Maximum solids loading of a silica slurry at a specified viscosity

I want the largest volume fraction of solid silica that a slurry can carry while its viscosity stays at or below N times that of its liquid. Each particle is a solid core of radius a inside an excluded shell of thickness δ. The result I derive is

φ_max = φ_m [1 − N^(−2/(5φ_m))] / (1 + δ/a)³.

Here φ_max is a fraction of core volume, and φ_m is the packing fraction of the complete particles, shells included, at which the viscosity diverges.

1. Conventions and premises

I write η for the slurry viscosity and η_0 for the viscosity of the liquid without particles, both at the same temperature. The relative viscosity is η_r = η/η_0, and the specification is η_r ≤ N with N ≥ 1. The radius a is half the core diameter. The shell thickness δ is measured outward from the core surface and belongs to one particle, so two particles at closest approach have their centres 2(a + δ) apart and their core surfaces 2δ apart.

My premises are these.

(P1) The cores are equal spheres, and every core carries the same shell. The shell is rigid and moves with its core, and shells do not overlap. Its thickness does not depend on loading or on flow.

(P2) The flow sees each core with its shell as one rigid sphere of radius a + δ. All effects of particle repulsion on the viscosity are represented by this enlarged radius.

(P3) The relative viscosity is a differentiable function H of the effective volume fraction φ_e, the fraction of slurry volume filled by cores and shells together. It is positive, and H(0) = 1.

(P4) In the dilute limit Einstein's law holds: H = 1 + (5/2)φ_e to first order. Its conditions are rigid spheres, a Newtonian liquid, no slip at the sphere surface and creeping flow.

(P5) Particles can be added in two groups. The slurry holding the first group acts as the liquid for the second. The second group then multiplies the viscosity by the same function H, evaluated at a crowded fraction. This crowded fraction is proportional to the amount in the second group, and it reaches φ_m exactly when the total effective fraction reaches φ_m.

P5 is the closure of the model. It carries the dilute law to finite loading, and with P3 and P4 it gives the Krieger-Dougherty law with intrinsic viscosity 5/2.

2. From core volume to effective volume

Let n be the number of particles per unit slurry volume. The core volume fraction is

φ = n (4π/3) a³.

By P1 the shells do not overlap, so I can add the volumes of the enlarged spheres without counting any region twice:

φ_e = n (4π/3)(a + δ)³.

Dividing the second line by the first removes n:

φ_e/φ = [(a + δ)/a]³ = (1 + δ/a)³.

I call this ratio S. Then

S = (1 + δ/a)³ and φ_e = Sφ.

The factor is a cube because the shell enlarges the sphere in all three dimensions. Since δ ≥ 0, S ≥ 1: a given core volume takes up at least its own volume in the flow.

3. The crowding factor

Let the first group contribute effective fraction x and the second contribute y, both referred to the final slurry volume. The total is x + y, with x + y < φ_m.

By P5 the crowded fraction of the second group is c(x) y, where c depends on x alone. The same premise fixes c. When y = φ_m − x, the total is φ_m, and the crowded fraction must be φ_m as well:

c(x)(φ_m − x) = φ_m.

Therefore

c(x) = φ_m/(φ_m − x) = 1/(1 − x/φ_m).

With no first group, c(0) = 1 and the second group is counted at its plain fraction. As x approaches φ_m, c grows without bound.

The composition rule is now explicit:

H(x + y) = H(x) H( y/(1 − x/φ_m) ).

4. The differential equation for the viscosity

I subtract H(x) from both sides and divide by y:

[H(x + y) − H(x)]/y = H(x) [H(c(x)y) − 1]/y.

Now I let y go to zero. The left side becomes H′(x). On the right, P4 gives H(c(x)y) − 1 = (5/2)c(x)y to first order, so the quotient tends to (5/2)c(x). Hence

H′(x) = (5/2) H(x)/(1 − x/φ_m).

H is positive by P3, so I may divide by it and integrate from zero loading, where ln H = 0, to φ_e:

ln H(φ_e) = (5/2) ∫ from 0 to φ_e of dx/(1 − x/φ_m).

For the integral I set t = 1 − x/φ_m. Then dx = −φ_m dt, and t runs from 1 to 1 − φ_e/φ_m. This gives

ln H(φ_e) = −(5/2)φ_m ln(1 − φ_e/φ_m).

Exponentiating,

η_r = H(φ_e) = (1 − φ_e/φ_m)^(−5φ_m/2), for 0 ≤ φ_e < φ_m.

The differential equation used the composition rule for a vanishing second group, so I still have to check the rule for a finite one. The base of the second factor is

1 − y/[φ_m(1 − x/φ_m)] = 1 − y/(φ_m − x) = (φ_m − x − y)/(φ_m − x).

The base of the first factor is (φ_m − x)/φ_m. Their product is (φ_m − x − y)/φ_m = 1 − (x + y)/φ_m. Both factors carry the same exponent, so H(x)H(c(x)y) = H(x + y). The law satisfies P5 in full.

5. Why equality gives the maximum

From section 4, H′ is positive throughout 0 ≤ φ_e < φ_m. The viscosity therefore rises strictly with φ_e. It starts at H = 1 and diverges as φ_e approaches φ_m, so each N ≥ 1 is reached at one and only one effective fraction.

At fixed δ/a, φ_e = Sφ rises strictly with φ. The condition η_r ≤ N is therefore equivalent to φ ≤ φ_max, where φ_max is the core fraction at which η_r = N.

6. Solving for the loading

At the limit,

N = (1 − Sφ_max/φ_m)^(−5φ_m/2).

Both sides are positive. I raise them to the power −2/(5φ_m), which turns the exponent on the right into 1:

N^(−2/(5φ_m)) = 1 − Sφ_max/φ_m.

It is convenient to name the left side:

u = N^(−2/(5φ_m)), with 0 < u ≤ 1.

Then Sφ_max/φ_m = 1 − u, and

φ_max = φ_m(1 − u)/S = φ_m [1 − N^(−2/(5φ_m))] / (1 + δ/a)³.

This is the result. The quantity u is the unused part of the packing capacity: u = 1 − φ_e/φ_m at the viscosity limit.

7. Limits and bounds

For N = 1, u = 1 and φ_max = 0. A slurry required to be no more viscous than its liquid can hold no particles in this model.

For N slightly above 1, I write u = exp[−(2/(5φ_m)) ln N] and use ln N ≈ N − 1 to first order. Then 1 − u ≈ 2(N − 1)/(5φ_m), and

φ_max ≈ 2(N − 1)/(5S).

The packing fraction has dropped out. This is Einstein's law solved for the loading, with the shell volume included.

For N → ∞, u → 0 and φ_max → φ_m/S. Relaxing the viscosity specification cannot take the core fraction past this value.

A second bound comes from the inequality 1 − exp(−q) < q for q > 0. With q = 2 ln N/(5φ_m) and N > 1,

φ_max < (2/5)(ln N)/S.

The loading therefore lies below both φ_m/S and (2/5)(ln N)/S.

To see how the choice of φ_m acts, I differentiate at fixed N and S:

∂φ_max/∂φ_m = [1 − (1 + q)exp(−q)]/S.

Since exp(q) > 1 + q for q > 0, the bracket is positive. An overestimate of φ_m therefore gives an overestimate of the permitted loading.

8. Sensitivity to shell, radius and dosing

At fixed N and φ_m, the shell and the radius enter through S alone:

ln φ_max = constant − 3 ln(1 + δ/a).

Differentiating with respect to δ at fixed a,

∂ ln φ_max/∂δ = −3/(a + δ).

Differentiating with respect to ln a at fixed δ,

∂ ln φ_max/∂ ln a = 3δ/(a + δ).

For δ > 0 the second derivative is positive, so with the same shell thickness larger cores permit a higher core fraction. If δ/a is held fixed instead, S is fixed and the radius has no effect.

The formula can also be turned round. If a process needs core fraction φ_r, with 0 < φ_r ≤ φ_m(1 − u), the condition φ_r ≤ φ_max requires S ≤ φ_m(1 − u)/φ_r. Taking the cube root gives the thickest shell that still meets the specification:

δ_allowed = a { [φ_m(1 − u)/φ_r]^(1/3) − 1 }.

For dosing errors I need the response of viscosity to loading. From section 4 and φ_e = Sφ,

d ln η_r/d ln φ = (5/2)φ_e/(1 − φ_e/φ_m).

At the viscosity limit φ_e = φ_m(1 − u) and 1 − φ_e/φ_m = u. Calling the response K,

K = (5/2)φ_m(1 − u)/u = (5/2)φ_m [N^(2/(5φ_m)) − 1].

A small fractional excess in core volume fraction raises the viscosity by K times that fraction. K increases with N, so a looser viscosity specification makes the slurry at its limit more sensitive to dosing.

9. Conversion to mass fraction

To weigh out the slurry I need the mass fraction w of solid. One further premise is needed.

(P6) The shell is filled with liquid of the same density as the liquid outside it.

Let s be the density of the core divided by that of the liquid. In unit slurry volume the cores fill φ and the liquid fills 1 − φ, including the liquid in the shells. In units of the liquid density, the solid mass is sφ and the liquid mass is 1 − φ. Thus

w = sφ/(sφ + 1 − φ) = sφ/[1 + (s − 1)φ].

Its derivative is

dw/dφ = s/[1 + (s − 1)φ]²,

which is positive. The largest permitted volume fraction therefore gives the largest permitted mass fraction, and I obtain w_max by inserting φ_max. The core fraction φ belongs in this conversion. Inserting φ_e would count shell liquid as silica.

10. Numerical illustration: silica in deionised water

I take silica cores of diameter 12 nm in deionised water and specify a relative viscosity N = 5. The core radius is a = 6 nm.

The remaining inputs are parameters of a model dispersion: an assumed shell thickness δ = 3 nm, an assumed packing fraction φ_m = 0.64 and an assumed core-to-liquid density ratio s = 2.2. The loadings below are therefore results of this model.

The shell factor is

S = (1 + δ/a)³ = 3.375.

The unused packing capacity at the viscosity limit is

u = N^(−2/(5φ_m)) = 0.3657.

The effective fraction at the limit is

φ_e = φ_m(1 − u) = 0.4059.

Dividing by S gives the maximum core volume fraction:

φ_max = 0.1203, or 12.0 per cent by volume.

The corresponding mass fraction is

w_max = 0.2312, or 23.1 per cent by mass.

As a check, I put φ_max back into the viscosity law and recover η_r = 5.

With δ = 0 and the other inputs unchanged, the limit would be the whole effective fraction, 40.6 per cent by volume. The shell lowers the permitted core volume by the factor S.

The permitted loading levels off towards φ_m/S as the viscosity specification is relaxed, and a thicker shell lowers the whole curve. The figure shows φ_max against N for cores of diameter 12 nm with φ_m = 0.64, without a shell and with shells of thickness 1.5 nm and 3 nm. The vertical line marks the specification N = 5.

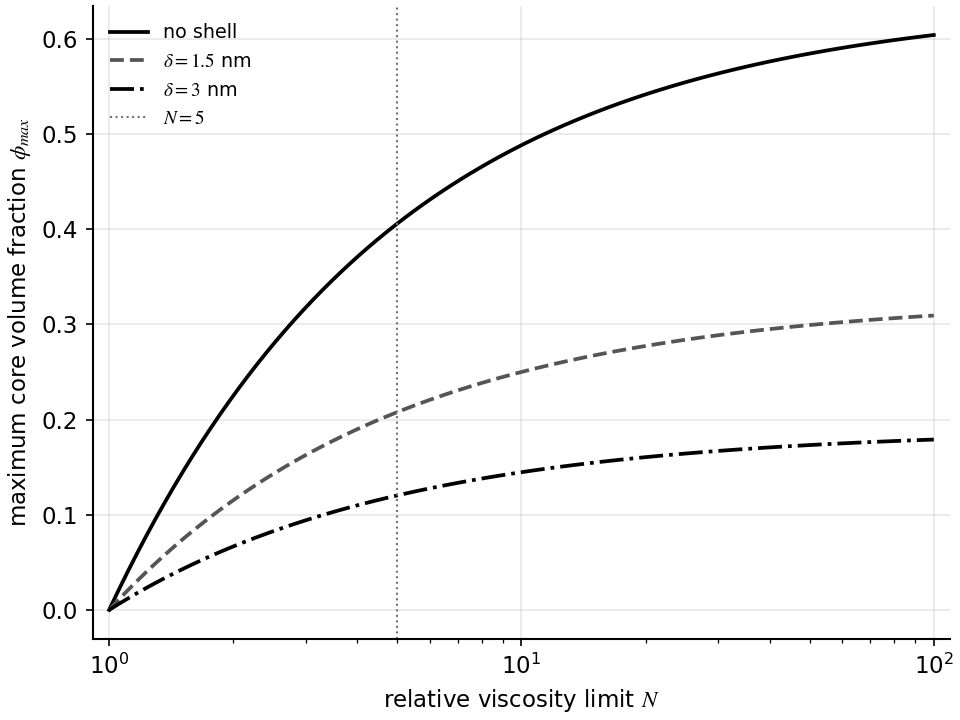

The dosing response at the limit is K = 2.77. A small fractional excess in core volume fraction thus produces 2.77 times that fractional rise in viscosity.

The distinction between radius and diameter matters here. Had I put the diameter in place of a, the formula would have returned a core fraction of 0.208. With the correct shell factor, that loading corresponds to φ_e = 0.701, which exceeds φ_m, so the model has no finite viscosity there. With the radius used correctly, the maximum loading is 12.0 per cent by volume, or 23.1 per cent by mass.